Activation energy of lifetime and activation energy of degradation

A parameter shift that grows as a power of time carries two activation energies. One describes how the shift at a fixed time changes with temperature. The other describes how the time to a fixed shift changes with temperature. For a time exponent n they differ by the factor 1/n, and the second one sets the acceleration factor between a stress test and use.

1. Premises and conventions

Let D(t,T) > 0 be the magnitude of the threshold-voltage shift after an uninterrupted gate stress of duration t at constant absolute temperature T. The gate bias is the same at all temperatures compared. The premises are as follows.

(P1) The shift obeys

D(t,T) = A exp(−Ea/kT) (t/t₀)ⁿ.   (1)

Here k is the Boltzmann constant, Ea is an energy per particle, t₀ is a fixed reference time, and A has the unit of D. If t is measured in units of t₀, the last factor is simply tⁿ.

(P2) A, Ea and n do not depend on temperature or time, and A > 0, n > 0.

(P3) Failure is defined by a fixed shift D_c > 0, the same at all temperatures. The lifetime t_f(T) is the time at which D(t_f,T) = D_c. Equation (1) holds from the start of stress up to t_f at each temperature considered.

With the abbreviations β = 1/(kT) and K(β) = A exp(−βEa), equation (1) reads D = K (t/t₀)ⁿ.

Two activation energies are now defined by logarithmic slopes:

E_D = −(∂ ln D/∂β) at fixed t,   (2)
E_t = +(∂ ln t/∂β) at fixed D.   (3)

The signs are chosen so that both energies are positive when heating enlarges the shift and shortens the lifetime. In a logarithm, D and t are understood to be divided by fixed reference values, which do not affect the slopes.

From (1), ln D = ln A − βEa + n ln(t/t₀). Differentiation at fixed t gives E_D = Ea. The parameter Ea is therefore the activation energy of degradation at fixed time.

2. The lifetime

Setting D = D_c in (1) gives

(t_f/t₀)ⁿ = (D_c/A) exp(βEa).

Both sides are positive and n > 0, so the positive root of order n exists and is unique:

t_f = t₀ (D_c/A)^(1/n) exp(βEa/n).   (4)

The root acts on the exponential as well as on the prefactor, and this is where the factor 1/n enters. The logarithm of (4) is

ln(t_f/t₀) = (1/n) ln(D_c/A) + βEa/n.   (5)

The first term on the right is independent of β by (P2) and (P3). Differentiation with respect to β gives

E_t = Ea/n.   (6)

The activation energy of the lifetime exceeds Ea when 0 < n < 1 and Ea > 0. The two energies coincide for n = 1, when the shift is linear in time.

3. The acceleration factor

Let T_s be the stress temperature and T_u the use temperature. Define the acceleration factor as the ratio of lifetimes,

AF = t_f(T_u)/t_f(T_s).

Equation (4) is written once for each temperature and the two are divided. The common factor t₀ (D_c/A)^(1/n) cancels, leaving

AF = exp[(Ea/(n k)) (1/T_u − 1/T_s)].   (7)

For Ea > 0 and T_u < T_s the exponent is positive, so AF > 1. The criterion D_c has cancelled: under (P1) to (P3) the same factor applies to every criterion.

A related quantity is the ratio of shifts after equal stress times. From (1),

r = D(t,T_s)/D(t,T_u) = exp[(Ea/k) (1/T_u − 1/T_s)].   (8)

Comparison of (7) and (8) gives

AF = r^(1/n).   (9)

Equation (9) has a geometric meaning. On axes ln t and ln D, the shifts at the two temperatures form parallel straight lines of slope n. Their vertical separation is ln r. To move from one line to the other at constant ln D, one must travel a horizontal distance equal to the vertical separation divided by the slope, namely (ln r)/n. That horizontal distance is ln AF.

The exponent also controls the sensitivity of the projection. With Ea and both temperatures held fixed, ln AF is proportional to 1/n, and therefore

∂ ln AF/∂ ln n = −ln AF.   (10)

A small relative increase in n thus produces a relative decrease in AF that is ln AF times as large, to first order.

4. The same result from the degradation rate

The factor 1/n can also be traced through the rate of degradation. Differentiating (1) at constant temperature gives

dD/dt = (nK/t₀) (t/t₀)^(n−1).   (11)

At fixed t, the temperature enters through K alone, so this rate has activation energy Ea.

Now express the rate in terms of the shift already reached. From (1), t/t₀ = (D/K)^(1/n). Substitution into (11) gives the powers

K · K^(−(n−1)/n) = K^(1/n) and D^((n−1)/n) = D^(1−1/n),

and hence

dD/dt = (n/t₀) K^(1/n) D^(1−1/n).   (12)

At fixed D, the temperature enters through K^(1/n) = A^(1/n) exp(−βEa/n). The rate at a given shift therefore has activation energy Ea/n. A comparison at equal times sets a hotter device with a larger shift against a cooler one with a smaller shift; a comparison at equal shifts removes that difference.

The lifetime follows by separating variables in (12):

t_f = ∫₀^D_c dD t₀ D^(1/n−1)/(n K^(1/n)).

The integral converges at D = 0 because 1/n > 0. Since ∫₀^D_c D^(1/n−1) dD = n D_c^(1/n), the result is

t_f = t₀ (D_c/K)^(1/n),

which is (4). Each increment of shift between 0 and D_c takes a time proportional to exp(βEa/n), and their sum carries the same factor.

5. The relation for a general growth law

The quotient in (6) does not require a power law if the exponent is defined locally. Let D(t,T) be positive and continuously differentiable, with ∂D/∂t > 0 at the point considered. Define the local time exponent

n_loc = (∂ ln D/∂ ln t) at fixed β.   (13)

Along a curve of constant D, the total change of ln D vanishes:

0 = (∂ ln D/∂β) dβ + (∂ ln D/∂ ln t) d ln t = −E_D dβ + n_loc d ln t.

Because n_loc > 0, the implicit function theorem permits division by it, and

E_t = d ln t/dβ = E_D/n_loc.   (14)

All three quantities are evaluated at the same point (t,T). For the power law, E_D = Ea and n_loc = n at every point, and (6) is recovered.

A saturating model shows how the two energies can behave differently. Let

D = D_m [1 − exp(−x)], x = (t/τ)ⁿ, τ = τ₀ exp(βE_τ),   (15)

with D_m, τ₀, E_τ and n independent of temperature, all positive, and D_c < D_m. Fixing D fixes x, hence fixes t/τ. The time to a fixed shift is thus proportional to τ, and E_t = E_τ at every criterion below D_m.

For the local exponent, ∂x/∂ ln t = nx gives

n_loc = nx exp(−x)/[1 − exp(−x)] = nx/[exp(x) − 1].   (16)

Equation (14) then yields E_D = E_τ n_loc. As x → 0, n_loc → n and E_D → nE_τ. As x → ∞, both n_loc and E_D tend to 0. The activation energy measured from shifts at a fixed time therefore depends on how close the model is to saturation, while that of the lifetime remains E_τ. In the early limit, the identification Ea = nE_τ again gives E_t = Ea/n.

6. Why the exponent must be independent of temperature

Retain (1), but replace n by a positive differentiable function n(β), with A, Ea and t₀ still fixed. Solving D = D_c gives

ln(t_f/t₀) = [ln(D_c/A) + βEa]/n(β).   (17)

Let n′ = dn/dβ. The quotient rule gives

E_t = Ea/n − (n′/n) ln(t_f/t₀).   (18)

The second term contains the lifetime itself, and so the result depends on the criterion. To obtain that dependence, differentiate (17) first with respect to ln D_c, which gives 1/n, and then with respect to β:

∂E_t/∂ ln D_c = −n′/n².   (19)

Within this extended model, E_t is independent of D_c over a temperature interval if and only if n′ = 0 throughout that interval. This provides a test of (P2). For two criteria D₁ and D₂, equation (17) gives

ln[t_f(D₂)/t_f(D₁)] = ln(D₂/D₁)/n(β).   (20)

If D₁ ≠ D₂, the two lines of ln t_f against 1/T are parallel exactly when n is constant. When n varies, (7) must be replaced by the ratio of two lifetimes calculated from (17), each with its own exponent.

7. Numerical illustration: gate stress of a SiC power MOSFET

Consider a model SiC power MOSFET stressed at 200 °C and used at 100 °C with the same gate bias. Adding 273.15 K to the Celsius readings gives T_s = 473.15 K and T_u = 373.15 K.

The model has an assumed degradation energy Ea = 0.1 eV and an assumed time exponent n = 0.2, both the same at the two temperatures. A made-up reading sets the scale: after t₁ = 10000 s at T_s, the shift is D₁ = 0.1 V. The failure criterion is D_c = 0.2 V.

Step 1. The activation energy of the lifetime is

E_t = Ea/n = 0.500 eV.

Step 2. The ratio of shifts at equal times follows from (8):

r = 1.93.

Step 3. The acceleration factor follows from (7):

AF = 26.7.

Step 4. At the stress temperature, dividing D_c = K(t_f/t₀)ⁿ by D₁ = K(t₁/t₀)ⁿ removes K and t₀. The lifetime is

t_f(T_s) = t₁ (D_c/D₁)^(1/n) = 3.20 × 10⁵ s.

Step 5. Multiplication by AF gives the projected lifetime at the use temperature:

t_f(T_u) = AF · t_f(T_s) = 8.56 × 10⁶ s.

The distinction between the two energies can be checked directly in the shift. When the stressed device reaches D_c, a device at T_u has been stressed for the same time and has the shift D_c/r = 0.104 V. If Ea were inserted in place of Ea/n in the lifetime ratio, failure at T_u would be predicted at r t_f(T_s) = 6.17 × 10⁵ s. By (1), the shift at that time is

D = (D_c/r) rⁿ = D_c r^(n−1) = 0.118 V,

which is below the criterion. At t_f(T_u), by contrast, the shift is (D_c/r) AFⁿ = D_c, because AFⁿ = r.

The two curves reach the criterion at times that differ by a factor of 26.7, although at equal times the shifts differ only by a factor of 1.93. Plotted is the shift (1) against stress time at T_s and T_u, with Ea = 0.1 eV, n = 0.2 and the scale set by the reading D₁ at t₁. The horizontal line marks D_c = 0.2 V, and the vertical lines mark the two lifetimes.

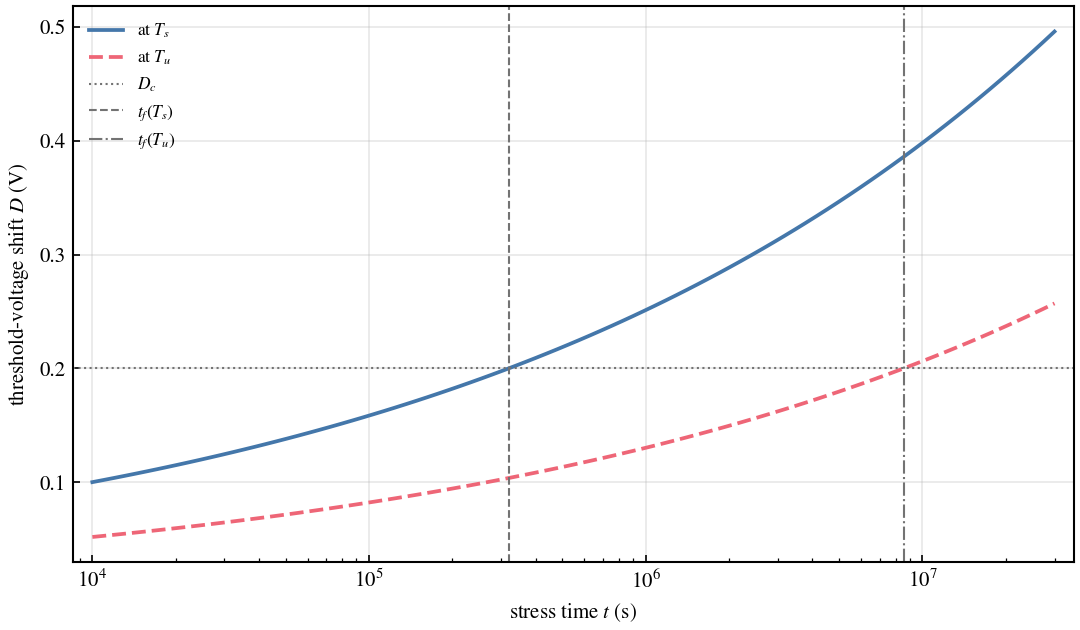

The effect of the exponent is visible in the same model. Replacing n by an assumed 0.22, with Ea held at 0.1 eV, lowers the acceleration factor from 26.7 to 19.8. For the original parameters, the use lifetime of the model is 8.56 × 10⁶ s, with an activation energy of 0.500 eV.